Appendix. The Ben-Naim solvation free energy and its standard states

Premises and conventions

Molecules are rigid, and their positions, orientations and momenta obey classical statistical mechanics. The solute is neutral and neither dissociates nor associates. Its free rotation and any internal states are collected in a partition function q(T), which is taken to be the same in the gas and in the liquid. Each phase is a macroscopic, homogeneous fluid, and the gas is ideal. The liquid is held at a fixed total pressure P = 1 atm. Where a gas is in contact with it, an insoluble ideal carrier makes up the difference between P and the partial pressures of the other species.

The Boltzmann, Planck and Avogadro constants are k, h and N_A, with R = N_A k and β = 1/kT. Chemical potentials μ and coupling works W are per molecule, whereas every ΔG is per mole. A number density ρ corresponds to the molar concentration c = ρ/N_A. A free energy of transfer is the final value minus the initial one, and solvation runs from the gas to the liquid.

The standard pressure is p₀ = 1 atm = 101325 Pa, and the standard concentration is c₀ = 1 M = 1 mol/L. Numerical results refer to T = 298 K. With 1 kcal = 4184 J, this gives RT = 0.5922 kcal/mol. Sums are formed before rounding.

Problem 1. Splitting the chemical potential

A phase of volume V contains N solute molecules of mass m and any number of solvent molecules. Starting from the canonical partition function, show that the chemical potential of the solute has the form μ = μ* + kT ln(ρΛ³). Find Λ and μ*, and identify the process whose free energy is μ*.

Solution. Each Cartesian component of the momentum of a solute molecule contributes the factor (1/h) ∫ exp(−βp_x²/2m) dp_x, taken over all real p_x. This Gaussian integral equals 1/Λ, where

Λ = h/√(2πmkT)    (1)

is the thermal wavelength. The N solute molecules are indistinguishable, so the partition function is

Q_N = C q^N Z_N/(N! Λ^(3N)),  Z_N = ∫ exp(−βU_N) dτ.    (2)

Here U_N is the intermolecular potential energy, and dτ covers the positions and orientations of all molecules, with each orientational integral normalised to 1. The factor C contains the remaining contributions of the solvent and does not depend on N.

Add one solute molecule and write U_(N+1) = U_N + B. The binding energy B is the interaction of the added molecule with all the others, solute and solvent alike. Dividing Z_(N+1) by Z_N turns the integral over the original molecules into a canonical average of exp(−βB). In a homogeneous fluid this average is the same wherever the added molecule is placed, so the integral over its position gives a factor V:

Z_(N+1)/Z_N = V ⟨exp(−βB)⟩.    (3)

The brackets denote an average over the orientation of the added molecule and over the configurations of the system without it.

The chemical potential is the change of the Helmholtz energy F = −kT ln Q on adding the molecule. Equations (2) and (3) give

μ = −kT ln(Q_(N+1)/Q_N) = −kT ln q − kT ln⟨exp(−βB)⟩ + kT ln[(N + 1)Λ³/V].

In a macroscopic phase (N + 1)/V becomes the number density ρ of the solute. Therefore

μ = μ* + kT ln(ρΛ³),    (4)

μ* = W − kT ln q,  W = −kT ln⟨exp(−βB)⟩.    (5)

The expression for the coupling work W is Widom's insertion formula. Since ∂F/∂N at fixed T and V equals ∂G/∂N at fixed T and P, the same μ is the Gibbs energy of adding a molecule at constant pressure.

To interpret μ*, repeat the addition with the centre of the new molecule pinned at one point. That molecule has no translational momentum integral and no position integral. Its fixed site also distinguishes it from the others, so N! stays unchanged. The ratio of partition functions is then q⟨exp(−βB)⟩, and the free energy of the addition is μ*. This quantity is called the pseudo-chemical potential. The remainder, kT ln(ρΛ³), is the free energy of releasing the pinned molecule into the whole phase, and is called the liberation term.

Problem 2. The solvation free energy from an equilibrium

Define the Ben-Naim solvation free energy ΔG* as the molar free energy of moving a solute from a fixed position in the gas to a fixed position in the liquid. (a) Find the free energy of transfer between arbitrary concentrations c_gas and c_sol. (b) Express ΔG* through the densities at equilibrium. (c) Check the result by counting the arrangements of independent molecules in two regions.

Solution. (a) By Problem 1 the definition reads ΔG* = N_A(μ*_sol − μ*_gas). The term −kT ln q is common to both phases and cancels. In the ideal gas B = 0, so that W vanishes there. Writing W for the coupling work in the liquid, we have

ΔG* = N_A W = −RT ln⟨exp(−βB)⟩.    (6)

Now transfer one mole between phases so large that their concentrations do not change. Equation (4) holds in each phase with the same Λ, because Λ is fixed by the mass and the temperature. In the difference of the two liberation terms Λ cancels, leaving

ΔG(c_gas → c_sol) = N_A(μ_sol − μ_gas) = ΔG* + RT ln(c_sol/c_gas).    (7)

Thus ΔG* is also the free energy of transfer between equal concentrations, for example from a gas at 1 M to a solution at 1 M.

(b) At equilibrium the two chemical potentials are equal and the left side of (7) is zero. Hence

ΔG* = −RT ln L,  L = (ρ_sol/ρ_gas)_eq = (c_sol/c_gas)_eq.    (8)

Per molecule this reads W = −kT ln(ρ_sol/ρ_gas). The ratio L is the Ostwald coefficient. It is a pure number, so no standard state enters (8). A positive ΔG* means that the solute is less concentrated in the liquid than in the gas, and each factor of ten by which L falls adds RT ln 10 = 1.36 kcal/mol to ΔG*.

Equation (8) holds at any composition if W is evaluated at that composition. From here on a solute is taken in the dilute limit, in which the average in (6) is over the pure solvent. Then W and L are independent of the solute concentration.

(c) Let n independent molecules be shared between a region of volume V_gas, where their free energy is zero, and a region of volume V_sol, where each has the additional free energy W. The statistical weight of finding j of them in the second region is proportional to

[V_sol exp(−βW)]^j V_gas^(n−j)/[j! (n − j)!].

This is a binomial distribution with the single-molecule probability

f = V_sol exp(−βW)/[V_gas + V_sol exp(−βW)].

The mean densities are nf/V_sol and n(1 − f)/V_gas. Their ratio is exp(−βW) for any n and any pair of volumes, in agreement with (6) and (8).

Problem 3. From a gas at 1 atm to a solution at 1 M

Let the standard state of the gas be the ideal gas at p₀. Let that of the solute be a hypothetical solution of concentration c₀ in which W keeps its value at infinite dilution. (a) Relate the standard free energy of solvation ΔG° to ΔG*. (b) Obtain the same relation from a reversible path. (c) Evaluate the conversion term, and find how it changes if the standard pressure is 1 bar.

Solution. (a) The ideal gas at p₀ has the concentration p₀/RT. Inserting c_gas = p₀/RT and c_sol = c₀ in (7) gives

ΔG° = ΔG* + δ_gas,  δ_gas = RT ln(c₀RT/p₀).    (9)

The argument of the logarithm is the ratio of the molar volume RT/p₀ of the standard gas to the volume 1/c₀ available to a mole of solute in the standard solution. It contains no property of the solute or the solvent.

(b) First compress one mole of the ideal gas isothermally from the volume RT/p₀ to the volume 1/c₀. The product pV is constant along the isotherm, so the change in Gibbs energy equals the change in Helmholtz energy, which is the reversible work. With p = RT/V,

−∫ p dV = −RT ln[(1/c₀)/(RT/p₀)] = RT ln(c₀RT/p₀).

Then transfer the mole from this gas, now at concentration c₀, to the solution at c₀. By (7) the second step costs ΔG*. The two steps add up to (9), and δ_gas is identified as the work of compressing the gas to the concentration of the standard solution.

(c) At 298 K the molar volume of the standard gas is RT/p₀ = 24.45 L/mol, and its concentration is 0.0409 M. The compression ratio is therefore c₀RT/p₀ = 24.45, whose natural logarithm is 3.197. Multiplication by RT gives

δ_gas = 1.89 kcal/mol.

The term is positive because the standard gas is more dilute than the standard solution. It is added to ΔG* to obtain ΔG°, and it is subtracted from ΔG° to recover ΔG*.

Replacing p₀ by 1 bar = 100000 Pa makes the initial gas more dilute still. The conversion term rises by RT ln(1 atm/1 bar) = 0.0078 kcal/mol and becomes 1.90 kcal/mol. The value of ΔG* is unaffected, since neither p₀ nor c₀ appears in (6).

Problem 4. The pure liquid as the reference state

The solvent can be treated as a solute in itself, with a solvation free energy ΔG*_self. Its pure liquid has the molar concentration c_liq. (a) Find the free energy ΔG_liq of taking it from the gas at p₀ to the pure liquid. (b) Check the result against the equilibrium with a vapour of partial pressure p_vap. (c) Evaluate the terms for a model of water with molecular mass 18.015 amu, an assumed mass density of 1000 kg/m³ and an assumed vapour pressure of 3000 Pa.

Solution. (a) The derivation of (4) did not require the added molecule to differ from the others, so it applies to a pure liquid. The coupling work is then that of one solvent molecule among its own kind. Define the 1 M state of the solvent as the hypothetical state that has this same coupling work but the concentration c₀. The pure liquid and the 1 M state share μ*, and their molar free energies differ by the difference of their liberation terms,

δ_liq = RT ln(c_liq/c₀).    (10)

Going from the gas at p₀ to the 1 M state and on to the pure liquid gives

ΔG_liq = ΔG*_self + δ_gas + δ_liq = ΔG*_self + RT ln(c_liq RT/p₀).    (11)

The concentration c₀ cancels in the sum, since the 1 M state is an intermediate stage of this path.

(b) The vapour in equilibrium with the liquid has the concentration p_vap/RT. Equation (8) then gives

ΔG*_self = −RT ln(c_liq RT/p_vap).    (12)

Substitution in (11) removes c_liq and leaves ΔG_liq = RT ln(p_vap/p₀). The same result follows from a direct path: bringing the ideal gas from p₀ to p_vap changes its Gibbs energy by RT ln(p_vap/p₀), and condensing it at equilibrium changes nothing further. If δ_liq were left out of (11), the vapour pressure deduced from ΔG_liq would be too low by the factor c_liq/c₀.

(c) Dividing the mass density by the molecular mass gives the number density ρ_liq = 33.4 nm⁻³, or c_liq = 55.5 M. For the model water, therefore,

δ_liq = 2.38 kcal/mol.

Equation (12) gives ΔG*_self = -6.356 kcal/mol. Adding δ_gas = 1.893 kcal/mol and δ_liq = 2.379 kcal/mol yields ΔG_liq = -2.084 kcal/mol, which equals RT ln(p_vap/p₀). The assumed vapour pressure enters ΔG*_self and ΔG_liq, while δ_liq is fixed by the concentration of the liquid and the temperature.

Problem 5. Mole fractions and Henry's law

A dilute solute has the mole fraction x in a solvent of concentration c_liq. (a) Find the free energy of solvation ΔG_x from the gas at p₀ to the hypothetical state x = 1 in which W keeps its value at infinite dilution. (b) Express the solubility at partial pressure p through each of ΔG*, ΔG° and ΔG_x. (c) Compare the three quantities for a solute that has no interactions, and for a transfer between two solvents.

Solution. (a) The mole fraction is the solute concentration divided by the total concentration. In the dilute limit the total concentration tends to c_liq, so c_sol = x c_liq. Equation (7) with c_gas = p₀/RT becomes

ΔG = ΔG* + RT ln(c_liq RT/p₀) + RT ln x.

Extrapolating this dilute form to x = 1 removes the last term:

ΔG_x = ΔG* + δ_gas + δ_liq = ΔG° + δ_liq.    (13)

The term δ_liq of Problem 4 appears again. It contains the concentration of the solvent, because the extrapolated state has c_sol = c_liq whatever the solute is.

(b) At equilibrium with a gas of concentration p/RT, equation (8) gives c_sol = (p/RT) exp(−ΔG*/RT). By (9), exp(−ΔG*/RT) = (c₀RT/p₀) exp(−ΔG°/RT). Hence

c_sol = Lp/RT = c₀ (p/p₀) exp(−ΔG°/RT).    (14)

Dividing by c_liq and using (13) gives

x = (p/p₀) exp(−ΔG_x/RT) = p/K_H,  K_H = p₀ exp(ΔG_x/RT) = c_liq RT/L.    (15)

Equations (14) and (15) are Henry's law, with the constant K_H defined as p/x. Each free energy belongs to its own equilibrium ratio: ΔG* to c_sol/c_gas, ΔG° to (c_sol/c₀)/(p/p₀), and ΔG_x to x/(p/p₀).

(c) If B = 0 in every configuration, (6) gives ΔG* = 0 and L = 1. The other two quantities do not vanish: ΔG° = δ_gas, and ΔG_x = δ_gas + δ_liq, which is 4.27 kcal/mol in the model water. These amounts arise from the different concentrations of the initial and final states. The interactions of the solute with the solvent are contained in ΔG*.

For a transfer from solvent 1 to solvent 2, the two solvation free energies are subtracted. The term δ_gas cancels, so ΔG* and ΔG° give the same difference. On the mole-fraction scale the difference contains the additional term RT ln(c_liq,2/c_liq,1), which vanishes when the two solvents have equal molar volumes.

Problem 6. A non-electrostatic model of ΔG*

Consider a solvent of number density ρ_liq whose molecules have hard cores of radius a, so that their centres are at least 2a apart. The solute is a hard sphere of radius b with no electrostatic interaction. Its pair energy with a solvent molecule at distance r is infinite for r < d, where d = a + b, and equals the dispersion attraction −ε(d/r)⁶ for r ≥ d.

(a) Split W into a cavity term and an attractive term. (b) Find the cavity term for d ≤ a. Continue it to b > 0 with the scaled-particle premise: the cavity term is a cubic polynomial in b, its value and first two derivatives are continuous at b = 0, and its term in b³ is the work (4π/3)Pb³ against the pressure. (c) Find the attractive term with the mean-field premise: the attractive energy is replaced by the value it has when the solvent is spread uniformly at density ρ_liq outside r = d.

Solution. (a) The factor exp(−βB) is zero whenever a solvent centre lies within the distance d of the insertion point. Otherwise B equals B_att, the sum of the attractive pair energies. Let Π be the probability that a sphere of radius d in the pure solvent contains no centre, and let ⟨…⟩₀ denote the average over those configurations in which it is empty. Then ⟨exp(−βB)⟩ = Π⟨exp(−βB_att)⟩₀, and (5) becomes

W = W_cav + W_att,  W_cav = −kT ln Π,  W_att = −kT ln⟨exp(−βB_att)⟩₀.    (16)

Since Π ≤ 1 and B_att ≤ 0, the cavity term cannot be negative and the attractive term cannot be positive.

(b) Introduce the packing fraction y = (4π/3)ρ_liq a³ and the size ratio s = b/a, so that d = a(1 + s). The range 0 ≤ d ≤ a corresponds formally to −1 ≤ s ≤ 0. In this range the interior of the sphere can hold at most one solvent centre, because two centres inside it would be less than 2a apart. The probability that it is occupied then equals the mean number of centres in it, (4π/3)ρ_liq d³ = y(1 + s)³. Consequently

βW_cav = −ln[1 − y(1 + s)³]  for −1 ≤ s ≤ 0.    (17)

Put u = y/(1 − y). At s = 0 the right side of (17) has the value −ln(1 − y), the first derivative 3u and the second derivative 6u + 9u². The coefficient of s² in the matching polynomial is half the second derivative. The scaled-particle premise thus gives, for b > 0,

W_cav = kT[−ln(1 − y) + 3us + (3u + 9u²/2)s²] + (4π/3)Pb³.    (18)

(c) A spherical shell of radius r and thickness dr contains 4πr²ρ_liq dr solvent centres. Under the mean-field premise B_att is a constant, so by (16) W_att equals that constant. Integration from r = d to infinity gives

W_att = −4πρ_liq ε d⁶ ∫ r⁻⁴ dr = −(4π/3)ρ_liq ε d³.    (19)

Both terms describe a solute at a fixed position. By (6), N_A(W_cav + W_att) is therefore the model's ΔG*, and the terms δ_gas and δ_liq have to be added to it when other standard states are wanted.

Problem 7. Methane in water at 298 K

A process gas containing methane at a partial pressure p = 0.1 atm is brought to equilibrium with water at 298 K. Represent the liquid by the model water of Problem 4, with an assumed core radius a = 1.4 Å. Represent methane by the solute of Problem 6, with molecular mass 16.043 amu, an assumed radius b = 1.9 Å and an assumed contact attraction N_A ε = 3000 J/mol. The results are those of this model.

(a) Calculate ΔG* and L. (b) Find the equilibrium concentration, the mole fraction and Henry's constant, and determine the error made by using ΔG* in place of ΔG° in (14). (c) Verify the conversion terms from the liberation terms of methane. (d) Give the solvation free energy for all three choices of standard states.

Solution. (a) The packing fraction is y = 0.384, so that u = 0.624. The size ratio is s = 1.357, and the contact distance is d = 3.3 Å. The three terms in the square bracket of (18) are 0.485, 2.540 and 6.675, and the pressure term contributes 4.2 × 10⁻⁴ kcal/mol. Equations (18) and (19) give

N_A W_cav = 5.745 kcal/mol,
N_A W_att = -3.608 kcal/mol.

The work of opening the cavity exceeds the magnitude of the attraction, and the sum is positive:

ΔG* = 2.14 kcal/mol,  L = exp(−ΔG*/RT) = 0.0271.

At equilibrium a volume of the liquid holds fewer methane molecules than the same volume of the gas, by a factor of 36.9.

(b) The concentration of methane in the gas is p/RT = 4.09 mol/m³. Multiplication by L gives

c_sol = 0.111 mol/m³,  x = c_sol/c_liq = 2.00 × 10⁻⁶.

There is one solute molecule for every 5.0 × 10⁵ solvent molecules. By (15), Henry's constant is K_H = 5.01 × 10⁴ atm.

Using ΔG* in place of ΔG° in (14) omits the factor exp(−δ_gas/RT) = p₀/(c₀RT). The predicted concentration would be 2.71 mol/m³, too high by the factor 24.45. This factor is independent of the parameters of the model.

(c) For the mass of methane, (1) gives Λ = 0.252 Å. The molar liberation term RT ln(ρΛ³) is -8.729 kcal/mol in the gas at 1 atm, -6.836 kcal/mol at 1 M, and -4.458 kcal/mol at the concentration c_liq. The first difference is 1.89 kcal/mol and the second is 2.38 kcal/mol. They reproduce δ_gas and δ_liq, and the mass of the solute has dropped out of both.

The free energy of transfer (7) of the model methane at 298 K is plotted against its concentration in solution, with W held at its dilute value, starting from a gas at 1 atm and from a gas at 1 M. The two lines are parallel and lie δ_gas = 1.89 kcal/mol apart, and at c_sol = c₀ the lower one has the value ΔG* and the upper one ΔG°. Following the upper line on to x = 1, where c_sol = 55.5 M, adds δ_liq = 2.38 kcal/mol and gives ΔG_x.

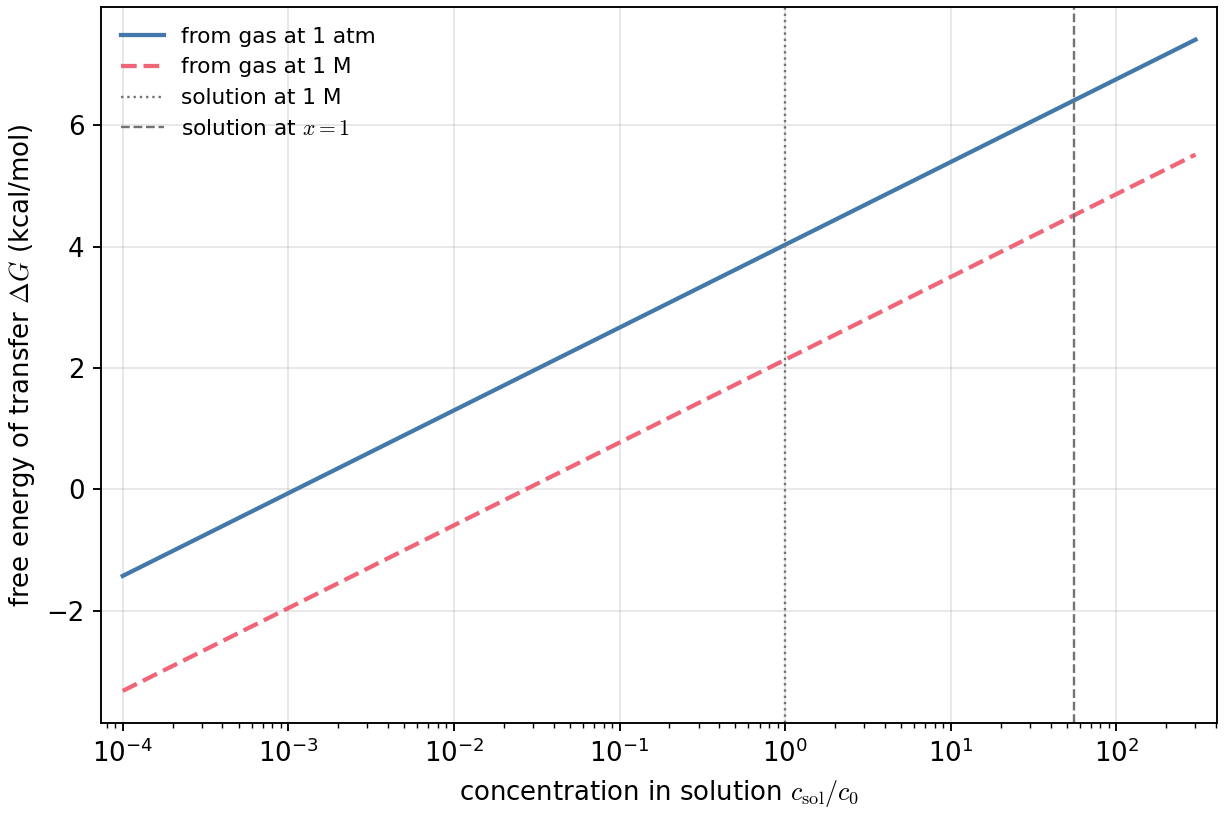

(d) The assumed a, b and ε enter through ΔG*, so a change in any of them shifts all three free energies by the same amount. For example, by (19), raising ε by one tenth lowers each of them by 0.36 kcal/mol and multiplies L by 1.84, while δ_gas and δ_liq stay as they are. With the parameters as stated, (6), (9) and (13) give for the model of methane in water at 298 K:

Gas at 1 M → solution at 1 M:
ΔG* = 2.14 kcal/mol.

Gas at 1 atm → solution at 1 M:
ΔG° = ΔG* + 1.89 kcal/mol = 4.03 kcal/mol.

Gas at 1 atm → solution extrapolated to x = 1:
ΔG_x = ΔG° + 2.38 kcal/mol = 6.41 kcal/mol.